Question: How weak is a "weak" potential in classical density functional theory?

With u(r) = μ − V(r), the grand potential Ω[u] is supposed to generate the density correlations, and a weak potential is supposed to give δρ(k) = −βρS(k)V(k). Where does this come from, and what is "weak" measured against? My test case is a line of hard rods (the Tonks gas) at packing fraction 0.5 in the field V(x) = V₀ cos kx. What are the dimensionless parameters, what happens when each is small or large, and where are the crossovers?

Answer

There are three parameters: the packing fraction, the wavenumber times the rod length, and the amplitude divided by the thermal energy. The first two fix S. All three enter a necessary condition for a weak field, that the cubic term of the density wave at k be small compared with the linear one. This condition follows from the fourth-order term of Ω.

1. Ω as a generating functional

Take identical classical particles in d dimensions at temperature T and chemical potential μ, with β = 1/(k_B T) and thermal wavelength Λ. Their interaction energy U_N does not depend on u, and the sum below is taken to converge. With the microscopic density ρ̂(r) = Σᵢ δ(r − rᵢ),

Ξ[u] = Σ_N [1/(N! Λ^(dN))] ∫ dr₁…dr_N exp(−βU_N + β∫uρ̂ dr),
βΩ = −ln Ξ.   (1)

Each derivative of Ξ with respect to βu(r) brings down a factor ρ̂(r), so ln Ξ generates the cumulants of ρ̂. The first is the mean density:

δΩ/δu(r) = −ρ(r).   (2)

The second is the covariance. In the mean of ρ̂(r)ρ̂(r′), the terms with two different particles define the pair density ρ₂, and the terms with the same particle twice give a delta function:

δρ(r)/δ(βu(r′)) = H(r,r′) = ρ₂(r,r′) − ρ(r)ρ(r′) + ρ(r)δ(r − r′).   (3)

Along any line u + sw in the space of fields,

d²Ω/ds² = −β ∫∫ w(r)H(r,r′)w(r′) dr dr′ = −β Var(∫wρ̂ dr) ≤ 0,   (4)

so Ω is concave in u.

In a uniform fluid H depends on r − r′. With the convention f(k) = ∫ f(r) exp(−ik·r) dr, define the structure factor by H(k) = ρS(k). Switching on V at fixed μ means δu = −V, and the convolution implied by (3) becomes, to first order in V,

δρ(k) = −βρS(k)V(k).   (5)

2. Hard rods and dimensional analysis

Let the rods have length σ, with no interaction beyond the ban on overlap, and let V act on their centres. Write Ξ(x) for the partition function with all centres between a distant wall on the left and the point x. Moving the boundary by dx adds the configurations whose last centre lies in dx. The other centres then lie to the left of x − σ, so

dΞ/dx = [exp(βu(x))/Λ] Ξ(x − σ).   (6)

The problem contains three lengths (σ, 1/k, Λ) and three energies (1/β, μ, V₀), which form four dimensionless groups. In (6), μ and Λ occur in the combination exp(βμ)/Λ, which leaves three:

ν = βμ + ln(σ/Λ),   q = kσ,   ε = βV₀.

Take q > 0 and ε ≥ 0. With t = x/σ and Y(t) = d ln Ξ/dt, the logarithm of (6) is

ln Y(t) + ∫ Y(t′) dt′ = ν − ε cos qt,   (7)

where the integral runs over the window t − 1 < t′ < t. Far from the wall we take the periodic solution and write ⟨…⟩ for the average over one period. Since ln Ξ is the integral of Y, a long system of length L has

A ≡ ⟨Y⟩ = −βΩσ/L.

Expand the density, which is even in x, as σρ(x) = η₀ + η₁ cos qt + η₂ cos 2qt + …. Equation (2) then reads

η₀ = ∂A/∂ν,   η₁ = −2 ∂A/∂ε.   (8)

Without the field, Y is a constant a = βPσ, where P is the pressure. Equations (7) and (8) give

a + ln a = ν,   η ≡ ρσ = da/dν = a/(1 + a).

From here on μ is held fixed, and η is the packing fraction of the field-free fluid at that μ. Your case has a = η/(1 − η) = 1 and ν = 1. Two systems with the same η, q and ε have the same profile σρ as a function of x/σ, whatever their rod length, particle mass and temperature.

Three properties hold at any amplitude. A shift by half a period reverses the sign of ε, so A is even in ε. By (4), A is convex in ε, so η₁ is negative or zero and its magnitude cannot decrease as ε grows. Finally, the density is non-negative and cannot exceed close packing on average, so |η₁| ≤ 2η₀ ≤ 2. A response linear in ε must therefore end at some amplitude.

3. The structure factor from Ω

Put Y = a(1 + v) in (7) and expand the logarithm:

Dv = −ε cos qt + v²/2 − v³/3 + v⁴/4 − ….   (9)

Here Dv means v plus a times the window integral of v. This linear operator multiplies exp(iqt) by

D(q) = 1 + a[1 − exp(−iq)]/(iq).

Define gₙ = 1/D(nq), with g₀ = 1/(1 + a) = 1 − η, and write v = εv₁ + ε²v₂ + …. The first order is v₁ = −Re[g₁ exp(iqt)]. The second order, Dv₂ = v₁²/2, has the average ⟨v₂⟩ = g₀|g₁|²/4. Since ag₀ = η,

A = a + η|g₁|²ε²/4 + O(ε⁴).

By (8), η₁ = −η|g₁|²ε at first order, while (5) says η₁ = −ηSε. Hence S = |g₁|², or

S = 1/[1 + 2a (sin q)/q + 2a²(1 − cos q)/q²].   (10)

With R = √(a² + q²) and θ = q + arctan(q/a), the same function is

S = q²/[(R − a)² + 4aR sin²(θ/2)].   (11)

The denominator is positive for q > 0, so no gₙ diverges. The second-order change of Ω per rod of the field-free fluid is −βSV₀²/4, which is negative as concavity requires.

4. Small and large wavenumber

For small q, the denominator of (10) is (1 + a)² − a(4 + a)q²/12 + O(q⁴). Inverting it gives

S = (1 − η)² [1 + η(4 − 3η)q²/12 + O(q⁴)].   (12)

The leading term equals (1/η) dη/dν, so a slowly varying field acts as a local shift of the chemical potential. At your density S(0) = 0.250. The q² term is 10% of the leading one at q = 0.980, which is a period of 6.41 rod lengths.

For large q, expand (10) in 1/q at fixed sin q and cos q:

S = 1 − 2a (sin q)/q + 2a²(2 sin²q − 1 + cos q)/q² + O(q⁻³).   (13)

The leading term is the ideal-gas response, which comes from the delta function in (3). The correction oscillates with amplitude 2a/q, so the short-wave regime is q ≫ 2a, or k ≫ 2βP. Its scale is set by the mean gap between rods, 1/ρ − σ = 1/(βP).

Letting sin²(θ/2) range from 0 to 1 in (11) turns this estimate into bounds:

(R − a)²/q² ≤ S ≤ (R + a)²/q².   (14)

The two bounds are reciprocals, and the upper one equals 1 + δ at q = 2a√(1 + δ)/δ. At your density S therefore stays within 10% of 1 for all q above 21.0.

To locate where S first crosses 1, rewrite (10) as

1/S − 1 = (2a/q²)(1 − cos q)[q cot(q/2) + a].

On 0 < q < 2π the function q cot(q/2) falls monotonically from 2 to −∞. The response is thus weaker than that of an ideal gas below the root q_c of

q cot(q/2) = −a,

and stronger between q_c and 2π. Expanding the cotangent about the ends of the interval π < q < 2π gives q_c ≈ π + 2a/π for small a and q_c ≈ 2π − 4π/a for large a. The period at this crossing lies between one and two rod lengths at every density.

At your density q_c = 3.67. Maximising (10) between q_c and 2π gives a peak S = 1.51 at q_p = 4.79, which is 6.02 times the long-wave response. At q = 2πn, with n a positive integer, S = 1 at every density.

5. Small and large packing fraction

For small η, insert a = η + η² + … in (10):

S = 1 − 2η (sin q)/q + η²[4 (sin²q)/q² − 2 (sin q)/q − 2(1 − cos q)/q²] + O(η³).   (15)

The first correction is largest in magnitude as q → 0, where it is −2η. The dilute regime for all wavenumbers at once is therefore 2η ≪ 1.

Near close packing a is large. At fixed q with cos q ≠ 1, the a² term dominates the denominator of (10), and

S = q²/[2a²(1 − cos q)] × [1 − (q/a) cot(q/2) + O(a⁻²)].   (16)

At such wavenumbers the response vanishes as (1 − η)².

Near q = 2πn we use (11) instead. S touches the upper bound in (14) at the points qₙ where θ = 2πn. For a ≫ 2πn, the expansion arctan(q/a) = q/a − q³/(3a³) + … gives

qₙ = 2πnη + (2πn)³/(3a³) + O(a⁻⁴).

The leading term is k = 2πnρ, so these peaks follow the mean spacing of the rods. The upper bound expands as 4a²/q² + 2 + O(a⁻²), and inserting qₙ gives

S(qₙ) = 1/[πn(1 − η)]² + 2 + O(1/a).   (17)

S falls to half this value where the two terms in the denominator of (11) are equal. To leading order this happens at a distance qₙ²/(2a²) ≈ 2π²n²(1 − η)² from qₙ. The peaks thus grow as (1 − η)⁻² and narrow as (1 − η)².

Define the crossover to sharp peaks as the density at which the first term of (17) overtakes the second. For n = 1 this is η = 1 − 1/(π√2) = 0.775. Your density is below this value and has 2η = 1. It lies in neither limiting regime, so the numbers for it are taken from the full formula (10).

6. Small amplitude: the first nonlinear correction

The third and fourth orders of (9) are

Dv₃ = v₁v₂ − v₁³/3,
Dv₄ = v₁v₃ + v₂²/2 − v₁²v₂ + v₁⁴/4.

Put c = −g₁/2 and m = |c|² = S/4, and let c.c. denote the complex conjugate. The first two orders are

v₁ = c exp(iqt) + c.c.,
v₂ = mg₀ + [(c²g₂/2) exp(2iqt) + c.c.].

The coefficient of exp(iqt) in v₃ is then cmg₁(g₀ + g₂/2 − 1). The four averages needed at fourth order follow:

⟨v₁v₃⟩ = m² Re[g₁(2g₀ + g₂ − 2)],
⟨v₂²⟩/2 = m²(g₀²/2 + |g₂|²/4),
⟨v₁²v₂⟩ = m²(2g₀ + Re g₂),
⟨v₁⁴⟩/4 = 3m²/2.

They combine to ⟨v₄⟩ = g₀m²B, where

B = Re[g₁(2g₀ + g₂ − 2)] + g₀²/2 + |g₂|²/4 − 2g₀ − Re g₂ + 3/2.   (18)

The grand potential and, through (8), the density wave are

A = a + ηSε²/4 + ηS²Bε⁴/16 + O(ε⁶),
η₁ = −ηSε [1 + SBε²/2 + O(ε⁴)].   (19)

A weak field must therefore satisfy S|B|ε²/2 ≪ 1. Define ε_w as the amplitude at which this quantity is 1/100, so that the cubic term of η₁ is 1% of the linear one.

Equation (18) simplifies in three limits.

In the dilute limit every gₙ tends to 1, so B = 1/4 and the bracket in (19) is 1 + ε²/8. The condition then requires V₀ to be small compared with k_B T.

For q → 0, both g₁ and g₂ tend to g₀, so B = (15g₀² − 20g₀ + 6)/4. Near close packing this tends to 3/2, and the relative correction becomes 3(1 − η)²ε²/4. The condition then requires ε ≪ a: the amplitude is measured against Pσ, which exceeds k_B T by the factor a.

For q = 2πn, g₁ = g₂ = 1, so B = (2g₀² − 1)/4. This changes sign at η = 1 − 1/√2 = 0.293. The cubic term strengthens the response below that density and weakens it above.

7. Large amplitude

Three ranges of q can be treated from (7) and (8).

(a) A whole number of periods per rod, q = 2πn. The window in (7) covers n full periods, so its integral equals A for every t. Hence Y = exp(ν − A − ε cos qt). Averaging over a period, with I₀ and I₁ the modified Bessel functions, gives at any amplitude

A + ln A = ν + ln I₀(ε),
η₀ = A/(1 + A),   η₁ = −2η₀ I₁(ε)/I₀(ε).   (20)

For large ε, ln I₀ = ε − ½ ln(2πε) + O(1/ε) and I₁/I₀ = 1 − 1/(2ε) + O(ε⁻²). Iterating (20) once gives

A ≈ ε − (3/2) ln ε + ν − ½ ln(2π),
η₀ ≈ 1 − 1/ε,   η₁ ≈ −2[1 − 3/(2ε)].   (21)

The field draws in rods up to close packing, and |η₁| approaches the bound 2 of section 2.

(b) One rod per well, π < q < 2π. The period in rod lengths, ℓ = 2π/q, lies between 1 and 2. The part of a well with V < 0 is shorter than a rod and holds at most one centre, while rods placed at neighbouring minima do not touch. The state of lowest energy therefore has one rod at each minimum.

A vacancy, an extra rod or a contact between neighbours costs an energy proportional to V₀, so its weight is exponentially small in ε at fixed ℓ. For large ε the wells are then independent. Each contributes to Ξ the integral of exp(ν − ε cos qt) over one period, which is ℓ exp(ν) I₀(ε). Thus

A ≈ [ν + ln(ℓ I₀(ε))]/ℓ,   η₁ ≈ −(2/ℓ)[1 − 1/(2ε)].   (22)

(c) Long waves, with q → 0 taken first at fixed ε. The window integral becomes Y(t), so Y + ln Y = ν − ε cos qt, and the local packing fraction is Y/(1 + Y).

Now let ε grow. Where cos qt > 0 the density vanishes exponentially. Where cos qt < 0, Y ≈ ε|cos qt|, and the local packing fraction is 1 − 1/(ε|cos qt|) to first order in 1/ε. Multiplying by 2 cos qt and averaging over the period gives

η₁ ≈ −2/π + 1/ε.   (23)

The limiting profile is a square wave, with close-packed and empty half-periods.

In each of the three cases |η₁| reaches a plateau. Define the saturation crossover ε_s as the amplitude at which the linear law ηSε meets that plateau. At your density:

q → 0:   ε_s = 2/[πη(1 − η)²] = 5.09
q = q_p:   ε_s = q_p/(πηS) = 2.03
q = 2π:   ε_s = 2/η = 4

For q = 2π, equation (20) shows that the response at ε_s has reached 62% of its plateau.

In a dilute gas the filling of the wells has a different scale. By (20), for q = 2πn the mean packing fraction reaches 1/2 when A = 1, that is, when ln I₀(ε) = 1 − ν. As η → 0, ν ≈ ln η, and this amplitude is ε = ln(1/η) + ½ ln ln(1/η) + O(1). It grows logarithmically with 1/η, because the Boltzmann factor of the wells raises the density exponentially until the rods crowd each other.

8. Numbers for your case

Take η = 0.5, T = 300 K, V₀ = 5 meV and, as a parameter of the model, an assumed rod length σ = 0.4 nm. Then k_B T = 25.9 meV, ρ = 1.25 nm⁻¹, P = 64.6 meV/nm and ε = 0.193.

In the table S comes from (10) and B from (18). The modulation is the linear result |η₁|/η = Sε.

q | period (nm) | S | B | modulation (%) | ε_w
→ 0 | → ∞ | 0.250 | −0.0625 | 4.84 | 1.13
1 | 2.51 | 0.278 | −0.0969 | 5.37 | 0.862
π | 0.800 | 0.712 | −0.125 | 13.8 | 0.474
4.79 (peak) | 0.524 | 1.51 | −0.192 | 29.1 | 0.263
2π | 0.4 | 1 | −0.125 | 19.3 | 0.400

In every row B is negative and ε is below ε_w, so the cubic term lowers the response by less than 1%. For q = 2π, the closed form (20) gives a modulation of 19.30%, against 19.34% from the linear law. At the peak, the second-order term lowers Ω by 0.364 meV per rod.

Among these rows the peak has both the largest response and the smallest ε_w. There the cubic term reaches 1% at V₀ = 6.80 meV, and the saturation crossover lies at V₀ = 52.4 meV. For long waves the same two amplitudes are 29.2 meV and 132 meV.

Your amplitude ε = 0.193 lies below ε_w at every wavenumber in the plot, which shows this threshold from (10) and (18) as a function of q at η = 0.5. The threshold is highest for long waves and lowest a little to the left of the peak of S, where it dips under the dilute value 0.283. At larger q it oscillates with the wavenumber.

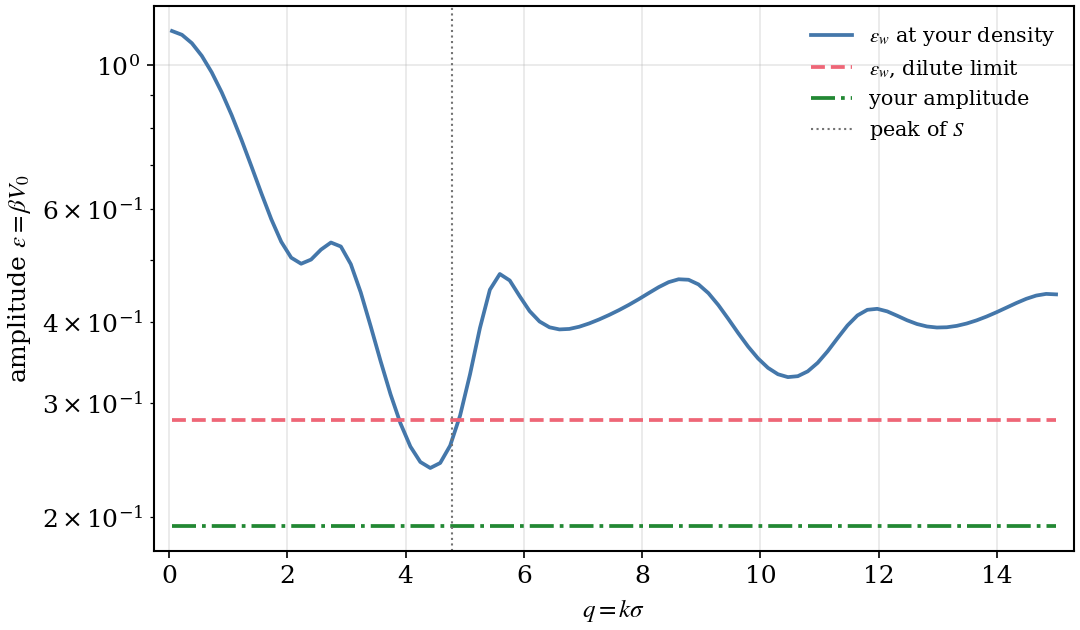

